Dear colleague,

The statistical error of a free-energy difference obtained by umbrella sampling is fixed by the distance to be covered, the diffusion coefficient $D$ of the coordinate and the sampling time. Let stiff harmonic windows cover a range $L$ and share equally a total time $t_{\rm tot}$, long enough for each to relax many times. The variance of the estimated difference is then

$$\operatorname{var}\widehat{\Delta F}=\frac{2\,(k_BT)^2L^2}{D\,t_{\rm tot}}. \tag{1}$$

The spring constant and the window spacing have dropped out. I derive this for you twice. The first route follows the fluctuations inside each window. The second starts from the probability of a whole trajectory, needs neither springs nor equilibrium, and shows that (1) is also a lower bound.

## The common premise

Let $s$ be a collective variable with the dimension of length, such as the position of a planar solid–liquid interface in a metal line at melting. Its free-energy profile $F(s)$ is defined so that the equilibrium density of $s$ at temperature $T$ is proportional to $e^{-\beta F(s)}$, with $\beta=1/(k_BT)$. We want $\Delta F=F(L)-F(0)$. A prime denotes the derivative of a function, and a hat marks an estimate. Angular brackets and variances refer to independent repetitions of the whole calculation. A plain $k$ is a spring constant.

I assume that under a known bias potential $U(s)$ the coordinate performs overdamped diffusion with constant $D$:

$$\dot s=-\beta D\,[F'(s)+U'(s)]+\sqrt{2D}\,\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=\delta(t-t'). \tag{2}$$

Here $\xi$ is Gaussian white noise of zero mean. The mobility $\beta D$ obeys the Einstein relation, so that the stationary density in a confining bias is proportional to $e^{-\beta(F+U)}$.

## First route: time averages in harmonic windows

Divide the range into $N$ intervals of width $d=L/N$, with centres $c_i=(i-\tfrac12)d$ for $i=1,\dots,N$. Window $i$ is a run of duration $t_i$ under the bias $U=\tfrac12k(s-c_i)^2$. It starts from its own equilibrium distribution and is independent of the other windows.

**The estimator.** With the spring centred at $c$, the free energy of the biased system is, up to a constant,

$$G(c)=-k_BT\ln\int e^{-\beta[F(s)+k(s-c)^2/2]}\,ds .$$

Differentiating under the integral gives $G'(c)=k(c-\langle s\rangle_c)$, where the average is taken in that window. The spring thus serves as a force gauge, read through its mean extension. Replace $\langle s\rangle$ in window $i$ by the time average $\bar s_i$, and integrate the force by the midpoint rule:

$$\widehat{\Delta F}=kd\sum_{i=1}^N(c_i-\bar s_i). \tag{3}$$

Since the windows are independent, their variances add:

$$\operatorname{var}\widehat{\Delta F}=\sum_{i=1}^N(kd)^2\operatorname{var}\bar s_i . \tag{4}$$

**Equilibrium in one window.** Take the profile to be quadratic over the region that the window visits, with slope $f_i$ and curvature $g_i$ at the centre:

$$F(s)=F(c_i)+f_i(s-c_i)+\tfrac12g_i(s-c_i)^2 .$$

The total stiffness $\kappa_i=k+g_i$ must be positive. Completing the square in $F+U$ shows that $s$ is Gaussian, with mean and variance

$$\langle s\rangle_i=c_i-\frac{f_i}{\kappa_i},\qquad \sigma_i^2=\frac{k_BT}{\kappa_i}.$$

The mean of the estimator (3) is therefore

$$\langle\widehat{\Delta F}\rangle=d\sum_{i=1}^N\frac{k}{\kappa_i}\,f_i . \tag{5}$$

I call the windows stiff when $|g_i|\ll k$. In that limit $k/\kappa_i\to1$, and (5) becomes the midpoint sum for $\int_0^LF'\,ds=\Delta F$.

**Relaxation in one window.** Drop the index for a moment and put $y=s-\langle s\rangle$. Equation (2) becomes linear:

$$\dot y=-\frac{y}{\tau}+\sqrt{2D}\,\xi(t),\qquad \tau=\frac{k_BT}{\kappa D}.$$

Its solution is

$$y(t)=y(0)\,e^{-t/\tau}+\sqrt{2D}\int_0^te^{-(t-t')/\tau}\,\xi(t')\,dt' .$$

At long times the second term has variance $2D\int_0^\infty e^{-2u/\tau}du=D\tau$, which equals $\sigma^2$, as equilibrium requires. Now multiply the solution by $y(0)$ and average. The later noise is independent of $y(0)$, so the autocovariance is

$$C(t)=\langle y(0)\,y(t)\rangle=\sigma^2e^{-|t|/\tau}.$$

For a stiff window the correlation time is thus $\tau=k_BT/(kD)$.

The variance of the average over a duration $t$ is the double integral of $C(t'-t'')$ over both times, divided by $t^2$. Collecting the pairs of times that have the same separation $u$ gives

$$\operatorname{var}\bar s=\frac{2}{t^2}\int_0^t(t-u)\,C(u)\,du=\frac{2\sigma^2\tau}{t}\,\varphi\!\left(\frac t\tau\right),\qquad \varphi(x)=1-\frac{1-e^{-x}}{x}. \tag{6}$$

The factor $\varphi$ lies below 1 by less than $\tau/t$. For $t\gg\tau$ the run is therefore worth $t/(2\tau)$ independent samples.

**The sum over windows.** Insert $\sigma_i^2\tau_i=(k_BT)^2/(\kappa_i^2D)$ into (6), and (6) into (4):

$$\operatorname{var}\widehat{\Delta F}=\frac{2(k_BT)^2d^2}{D}\sum_{i=1}^N\left(\frac{k}{\kappa_i}\right)^2\frac{\varphi(t_i/\tau_i)}{t_i}. \tag{7}$$

For stiff, long windows both $k/\kappa_i$ and $\varphi$ tend to 1, and the sum reduces to $\sum_i1/t_i$. The Cauchy–Schwarz inequality gives $(\sum_it_i)(\sum_i1/t_i)\ge N^2$, with equality for equal durations. The best division of the time is therefore $t_i=t_{\rm tot}/N$, and with it

$$\operatorname{var}\widehat{\Delta F}=\frac{2(k_BT)^2d^2}{D}\,\frac{N^2}{t_{\rm tot}}=\frac{2(k_BT)^2L^2}{D\,t_{\rm tot}},$$

which is (1).

You can now see both cancellations. Doubling $k$ doubles the variance $k^2\sigma^2=k\,k_BT$ of the instantaneous spring force, but it halves the correlation time and so doubles the number of independent samples. Halving $d$ divides the weight $d^2$ of each window by four, but there are twice as many windows and each has half the time.

The same sum gives the error along the profile. The estimate of $F(\ell)-F(0)$ at $\ell=nd$ contains the first $n$ terms of (3). Two such estimates, at $\ell$ and $\ell'$, share the terms up to the nearer point, so their covariance is

$$\frac{2(k_BT)^2L}{D\,t_{\rm tot}}\,\min(\ell,\ell').$$

The error accumulates along $s$ as a random walk, and the points of the profile must be treated as correlated when you fit a curve to them.

## Second route: the information in a trajectory

This time I leave the estimator open and ask how well the recorded motion can distinguish one profile from another. Consider the family of tilted profiles $F(s)+\theta s$. The difference across the range is $\Delta F+\theta L$, so any method that measures this difference has to detect the tilt $\theta$.

**The likelihood.** Write (2) in $M$ steps of duration $\epsilon$, with $t_{\rm tot}=M\epsilon$. Step $n$ starts at $s_n$ and produces the displacement

$$r_n=-\beta D\epsilon\,[F'(s_n)+\theta+U_n'(s_n)]+\sqrt{2D\epsilon}\;z_n , \tag{8}$$

where the $z_n$ are independent Gaussian numbers of zero mean and unit variance. The bias $U_n$ may have any shape and may change from step to step. A step may start where the previous one ended, or the coordinate may be placed somewhere new. I require that biases and starting points be chosen by rules that use the earlier record and contain no reference to $\theta$.

Given the past, each displacement is Gaussian with variance $2D\epsilon$. The probability density $P$ of the whole record is the product of these conditional densities:

$$\ln P=\text{const}-\sum_{n=1}^M\frac{\{r_n+\beta D\epsilon\,[F'(s_n)+\theta+U_n'(s_n)]\}^2}{4D\epsilon}. \tag{9}$$

The sensitivity of the record to the tilt is measured by the score $Q=\partial\ln P/\partial\theta$. Differentiate (9), and use (8) to recognise the expression in braces as $\sqrt{2D\epsilon}\,z_n$:

$$Q=-\beta\sqrt{\frac{D\epsilon}{2}}\;\sum_{n=1}^Mz_n .$$

Both the profile and the bias have disappeared. The score has zero mean, and its variance, the Fisher information, is

$$\langle Q^2\rangle=\frac{\beta^2D\epsilon M}{2}=\frac{\beta^2D\,t_{\rm tot}}{2}. \tag{10}$$

Information about the tilt therefore arrives at the constant rate $\beta^2D/2$, whatever bias you apply. The step length has dropped out as well, so (10) survives the limit $\epsilon\to0$.

**The bound.** Let $X$ be any function of the record that estimates the free-energy difference without systematic error throughout the family, so that $\langle X\rangle=\Delta F+\theta L$. Differentiate this average with respect to $\theta$. The record is the integration variable and $\partial P/\partial\theta=PQ$, which gives

$$\langle XQ\rangle=L .$$

Because $\langle Q\rangle=0$, the left side is the covariance of $X$ and $Q$. The Cauchy–Schwarz inequality then gives $L^2\le\operatorname{var}X\,\langle Q^2\rangle$, and with (10)

$$\operatorname{var}X\ge\frac{2(k_BT)^2L^2}{D\,t_{\rm tot}}. \tag{11}$$

This is the Cramér–Rao inequality for our problem.

**Reaching the bound.** It remains to construct an estimator for which (11) is an equality. Set $\theta=0$, divide the range into $N$ bins of width $d$, and let the slope have an unknown constant value $f_j$ in bin $j$. Then $\Delta F=d\sum_jf_j$. Give each bin $m=M/N$ steps, and put the coordinate back at the centre of the bin whenever a step carries it outside. All $m$ steps then start in that bin, and all are kept in the record.

Maximising (9) with respect to $f_j$ is a linear least-squares problem, with the solution

$$\hat f_j=-\frac{1}{\beta Dm\epsilon}\sum_{n\in j}\,[r_n+\beta D\epsilon\,U_n'(s_n)] .$$

Substituting (8) shows what its error consists of:

$$\hat f_j=f_j-\frac{\sqrt{2D\epsilon}}{\beta Dm\epsilon}\sum_{n\in j}z_n .$$

Each $\hat f_j$ has mean $f_j$ and variance $2(k_BT)^2/(Dm\epsilon)$. Different bins contain different $z_n$ and are independent. For $X=d\sum_j\hat f_j$ we obtain

$$\operatorname{var}X=Nd^2\,\frac{2(k_BT)^2}{Dm\epsilon}=\frac{2(k_BT)^2L^2}{D\,t_{\rm tot}},$$

where I used $L=Nd$ and $t_{\rm tot}=Nm\epsilon$. This is (1) again, reached without a correlation function. Comparing the two routes, we learn that stiff, long umbrella windows attain the bound (11). Within the premises of that bound, no other choice of bias or analysis gives a smaller variance in the same time.

## What each route assumes

Both routes take $s$ to obey (2), with one constant $D$ and with noise that has no memory. Their further premises differ.

**The first route** assumes independent windows, each in equilibrium from its start, and a profile that is quadratic across each window. To pass from (7) to (1) it needs $|g_i|\ll k$, equal durations and $t_{\rm tot}\gg N\tau$. These inequalities mark out the region in which $k$ and $d$ drop out. Overlap between neighbouring windows was not used, and the estimator (3) can be evaluated without knowing $D$.

The time $t_{\rm tot}$ counts the data that enter the averages. If each window first spends a discarded time $t_{\rm eq}$ on equilibration, a calculation of total length $t_{\rm run}$ has $t_{\rm tot}=t_{\rm run}-Nt_{\rm eq}$, and the number of windows returns through the cost.

Equation (1) describes the scatter about the mean (5). That mean differs from the midpoint sum by $-d\sum_ig_if_i/\kappa_i$, and the midpoint sum differs from the integral by its quadrature error. These systematic errors do depend on $k$ and $d$. Both vanish for a linear profile.

The first route can dispense with overdamping. Give the coordinate a mass $m_s$ and a friction coefficient $\gamma=k_BT/D$, and take a constant slope $f$:

$$m_s\ddot s+\gamma\dot s=-f-k(s-c)+\sqrt{2\gamma k_BT}\;\xi .$$

Averaging this equation over a duration $t$ gives

$$k(c-\bar s)=f-\sqrt{2\gamma k_BT}\;\bar\xi+\gamma\,\frac{s(t)-s(0)}{t}+m_s\,\frac{\dot s(t)-\dot s(0)}{t}.$$

In a stationary window the last two numerators have bounded variance, so those terms fall as $1/t$. The noise average $\bar\xi$ has variance $1/t$ and falls as $t^{-1/2}$. At long times the variance of the force reading is therefore $2\gamma k_BT/t=2(k_BT)^2/(Dt)$, and (1) follows as before.

**The second route** assumes no equilibrium, no harmonic bias and, for the bound (11), no particular shape of $F$. It does need the independent Gaussian steps (8), since the likelihood is built from them. The estimator that reaches the bound needs more: a record of every displacement, a known $D$, the freedom to reposition the coordinate, and a slope that is constant in each bin.

Two further premises of the bound explain why (7) can fall below (1). The first is that the estimator follows a tilt in full. If instead $\partial\langle X\rangle/\partial\theta=aL$, the same argument multiplies the bound by $a^2$. For windows of common curvature, (5) gives $a=k/\kappa$, which is the origin of the factor $(k/\kappa)^2$ in (7). The smaller scatter at positive curvature comes with a proportionally weaker response.

The second premise is that the starting points carry no information about $\theta$. An equilibrium start does carry some. For a linear profile the initial position in a window is Gaussian, with mean $c-(f+\theta)/k$ and variance $\sigma^2$. It adds to the score a term $-\beta y(0)$, independent of the later noise, with variance $\beta^2\sigma^2=\beta^2D\tau$. By (10) this is worth an extra time $2\tau$ per window. With $x=t_{\rm tot}/(N\tau)$, the bound is thus multiplied by $x/(x+2)$, while (7) is (1) multiplied by $\varphi(x)$. Their difference is

$$\varphi(x)-\frac{x}{x+2}=\frac{(1+e^{-x})\,[x-2\tanh(x/2)]}{x(x+2)}>0,$$

since $\tanh u<u$ for positive $u$. The two routes are therefore consistent for windows of any duration.

The variance of the umbrella estimate stays above the bound at every duration, and the two rise together to the value (1) once each window lasts many correlation times. The curves are $\varphi(x)$ and $x/(x+2)$, the variance (7) and the bound with equilibrium starts in units of (1), for a linear profile and equal durations. The vertical line at $x$ = 80 marks the shortest windows, measured in correlation times, of the melting-front example below.

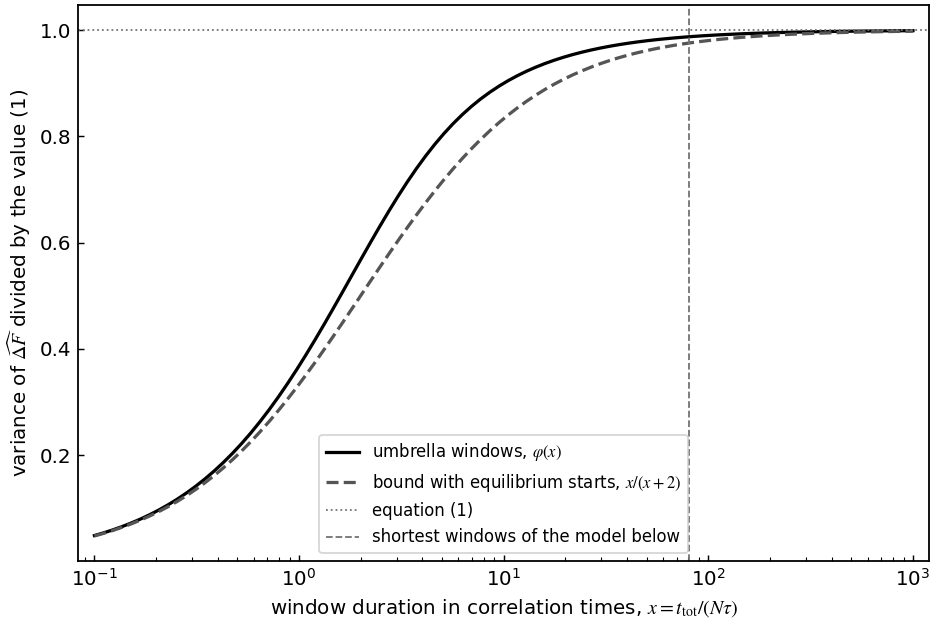

## A melting front in a model metal line

Take one planar interface of area $A$, and let $s$ be the thickness of solid behind it. The model has a melting temperature $T_m$, a constant entropy of melting per unit volume $\eta$, and no lattice corrugation of the profile. The solid exceeds the liquid in free energy per unit volume by $\eta(T-T_m)$, so

$$F(s)=A\eta\,(T-T_m)\,s+\text{const}.$$

Define the kinetic coefficient $\mu$ by the mean growth velocity of the free interface, $\langle\dot s\rangle=\mu(T_m-T)$. Equation (2) gives this velocity as $-\beta DA\eta(T-T_m)$. Equating the two,

$$D=\frac{\mu\,k_BT}{\eta A}. \tag{12}$$

I assume $T_m$ = 900 K, $\eta$ = 1 J/(cm³ K) and $\mu$ = 1 m/(s K). These are round model parameters, and the results belong to the model, not to aluminium or any other particular metal. Run it at $T=T_m$ with $A$ = 25 nm², $L$ = 2 nm and $t_{\rm tot}$ = 100 ns. Then $D$ = 0.497 nm²/ns, and (1) gives a standard deviation of 31.11 meV, or 0.401 $k_BT$.

The table gives the standard deviation from (7) for four layouts, with $g_i=0$, equal durations and the factor $\varphi$ retained.

| $k$ (eV/nm²) | $N$ | $d$ (nm) | $\sigma$ (nm) | $\tau$ (ps) | Standard deviation (meV) |
|---|---|---|---|---|---|
| 5 | 10 | 0.200 | 0.125 | 31.2 | 31.07 |
| 5 | 40 | 0.0500 | 0.125 | 31.2 | 30.92 |
| 500 | 10 | 0.200 | 0.0125 | 0.312 | 31.11 |
| 500 | 40 | 0.0500 | 0.0125 | 0.312 | 31.11 |

All four lie within one per cent of the value from (1). To bring the standard deviation down to 10 meV over the same range, you would need $t_{\rm tot}$ = 968 ns.

If you use the profile to locate the melting point, with $\eta$ known, the estimate is $\hat T_m=T-\widehat{\Delta F}/(A\eta L)$. Combining (1) and (12) gives

$$\operatorname{var}\hat T_m=\frac{2(k_BT)^2}{D\,t_{\rm tot}\,A^2\eta^2}=\frac{2k_BT}{\mu\,\eta\,A\,t_{\rm tot}},$$

a standard deviation of 0.0997 K for the model. Here the range $L$ has cancelled too, because the signal $\Delta F$ and its standard deviation both grow in proportion to it. At given $\mu$, $\eta$ and $T$, halving the error of the melting temperature requires four times the product of interface area and sampling time.